**Question: How much does a neighbour interaction change the single-file tracer law?**

I model oxygen atoms on the surface of a silver contact as a lattice gas in one-dimensional troughs. With coverage $\theta$, site spacing $a$ and lone-atom diffusion coefficient $D$, a tagged atom has the long-time mean square displacement

$$\langle\Delta X^2\rangle_0=2a\,\frac{1-\theta}{\theta}\sqrt{\frac{Dt}{\pi}}.\tag{1}$$

This assumes that the atoms interact through site blocking alone. Where does the derivation use that, and what changes if adjacent atoms have an interaction energy $\varepsilon$?

**Answer**

For the hop rule below, the assumption enters twice: in the variance of the gaps between atoms and in the mean hop rate. The two changes partly cancel, and to first order (1) is multiplied by $1+\theta^2\varepsilon/(2k_BT)$.

**Premises**

Take an infinite trough in equilibrium at temperature $T$, with $0<\theta<1$. Atoms hop to adjacent empty sites and neither pass each other nor leave the trough. Each adjacent pair costs an energy $\varepsilon$, positive for repulsion. Write $b=\varepsilon/k_BT$ and $w=e^b$.

Let the rates have Arrhenius form, with the same prefactor and transition-state energy for every hop. An atom then hops to a given empty neighbouring site at rate $\Gamma=D/a^2$ if the site behind it is empty, and at rate $w\Gamma$ if that site is occupied. These rates obey detailed balance. Pure blocking is the case $w=1$.

**First entry: the gap statistics**

Let $g_k$ count the empty sites between atoms $k$ and $k+1$. Its mean is $m=(1-\theta)/\theta$. The energy is $\varepsilon$ times the number of closed gaps, so in equilibrium the gaps are independent. Their weights are $1/w$ for $g=0$ and $x^g$ for $g\ge1$, with $x$ fixed by $m$.

Call $p$ the probability that a gap is open and $\sigma^2$ the gap variance. Geometric sums give

$$\frac{p}{1-p}=\frac{wx}{1-x},\qquad m=\frac{p}{1-x},\qquad \sigma^2=m^2\left(\frac{2}{p}-1\right)-m.$$

Eliminating $x$ leaves $p^2=w(1-p)(m-p)$. The root with $0<x<1$ is

$$p=\frac{2(1-\theta)}{1+r},\qquad r=\sqrt{1+4\theta(1-\theta)\left(w^{-1}-1\right)},$$

and therefore

$$\sigma^2=\frac{1-\theta}{\theta^2}\,r.\tag{2}$$

**Second entry: the hop rate**

Set $s_k=1$ if gap $k$ is open and $s_k=0$ otherwise. Atom $k$ hops right at rate $\Gamma s_k[w-(w-1)s_{k-1}]$ and left at rate $\Gamma s_{k-1}[w-(w-1)s_k]$. Averaging either rate and using the quadratic for $p$ gives the mean rate per direction,

$$J=\Gamma p\,[w-(w-1)p]=\Gamma wm(1-p).\tag{3}$$

In the difference of the two rates the products cancel, leaving a drift velocity $a\Gamma w(s_k-s_{k-1})$.

**The tracer law with interactions**

For long times, assume local equilibrium and linearise: replace $s_k-p$ by $(dp/dm)(g_k-m)$. Applying $x\,d/dx$ to an average gives its covariance with $g$, so $x\,dp/dx=m(1-p)$ and $x\,dm/dx=\sigma^2$. Hence

$$K\equiv\Gamma w\,\frac{dp}{dm}=\frac{J}{\sigma^2}.$$

The displacements $u_k$ from evenly spaced positions satisfy $u_{k+1}-u_k=a(g_k-m)$, so

$$\dot u_k=K(u_{k+1}-2u_k+u_{k-1})+\eta_k.$$

The noise comes from single hops of length $a$ at rate $J$ in each direction, which gives $\langle\eta_k(t)\eta_l(t')\rangle=2a^2J\,\delta_{kl}\,\delta(t-t')$. A Fourier mode $q$ relaxes at rate $\lambda=2(1-\cos q)K$ and has equilibrium variance $a^2J/\lambda$. Adding the modes,

$$\langle\Delta X^2\rangle=2a^2J\int_{-\pi}^{\pi}\frac{dq}{2\pi}\,\frac{1-e^{-\lambda t}}{\lambda}\;\simeq\;2a^2\sqrt{\frac{\sigma^2Jt}{\pi}}.\tag{4}$$

The last form holds for $Kt\gg1$, where $\lambda$ can be replaced by $Kq^2$ and the limits extended to infinity. For $w=1$, equations (2) and (3) give $\sigma_0^2=(1-\theta)/\theta^2$ and $J_0=\Gamma(1-\theta)$, and (4) reduces to (1).

**The correction**

The $\sqrt t$ dependence survives. The amplitude is multiplied by a factor $R=\langle\Delta X^2\rangle/\langle\Delta X^2\rangle_0$, with

$$R^2=\frac{\sigma^2}{\sigma_0^2}\,\frac{J}{J_0}=\frac{4(1-\theta)\,r}{(1+r)(1+r-2\theta)}.\tag{5}$$

To first order in $b$, $r=1-2\theta(1-\theta)b$ and $p=1-\theta+\theta(1-\theta)^2b$, so

$$\frac{\sigma^2}{\sigma_0^2}\simeq1-2\theta(1-\theta)\,b,\qquad \frac{J}{J_0}\simeq1+\theta(2-\theta)\,b.$$

Weak repulsion makes the gaps more uniform, which reduces the displacement, and makes hops more frequent, which increases it. The terms linear in $\theta$ cancel in the product, leaving

$$\boxed{R=1+\frac{\theta^2\varepsilon}{2k_BT}+O(b^2)}\tag{6}$$

**Size in the trough model**

Take $T$ = 300 K and an assumed repulsion $\varepsilon$ = 10 meV, so that $b$ = 0.387. The numbers that follow belong to this model of oxygen on silver, not to the real surface.

| $\theta$ | $\sigma^2/\sigma_0^2$ | $J/J_0$ | $R-1$ from (6) | $R-1$ from (5) |
|---|---|---|---|---|
| 1/4 | 0.871 | 1.17 | 1.21 % | 0.926 % |
| 1/2 | 0.824 | 1.33 | 4.84 % | 4.71 % |
| 3/4 | 0.871 | 1.44 | 10.9 % | 12.0 % |

With assumed values $a$ = 0.3 nm and $\Gamma$ = 1000 s⁻¹, a half-filled trough at $t$ = 1 s has $Kt$ = 404, so the long-time condition is met. The interaction raises the mean square displacement from 3.21 nm² to 3.36 nm². Because (1) contains $\sqrt D$, fitting it to this displacement returns $R^2D$, which overestimates the lone-atom coefficient by 9.64 %.

For stronger coupling, use (5). At half filling it becomes

$$R^2=\frac{2}{1+e^{-b/2}}.$$

An assumed repulsion of 100 meV gives $R$ = 1.32, and an attraction of the same size gives $R$ = 0.503. At this coverage $R$ stays below $\sqrt2$ for any repulsion and tends to zero as the attraction grows.

The amplitude factor $R$ is plotted against $\varepsilon$ at $T$ = 300 K for the three coverages of the table, from the full result (5) and from its tangent (6) at $\varepsilon=0$. At half filling the two stay close over the range shown. At $\theta=3/4$ repulsion raises $R$ well above the first-order line, while at $\theta=1/4$ the full result passes through a shallow maximum and turns back towards the blocking value $R=1$.

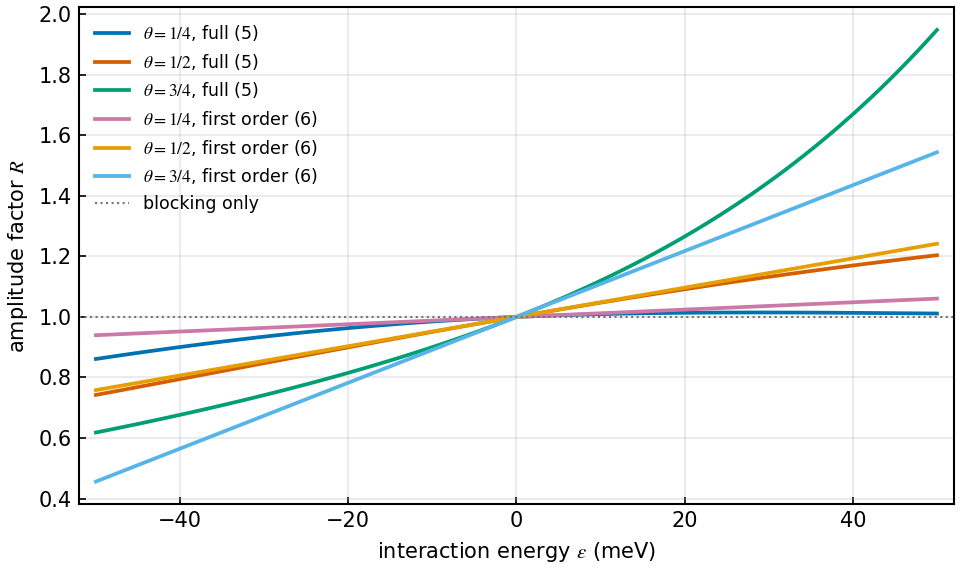

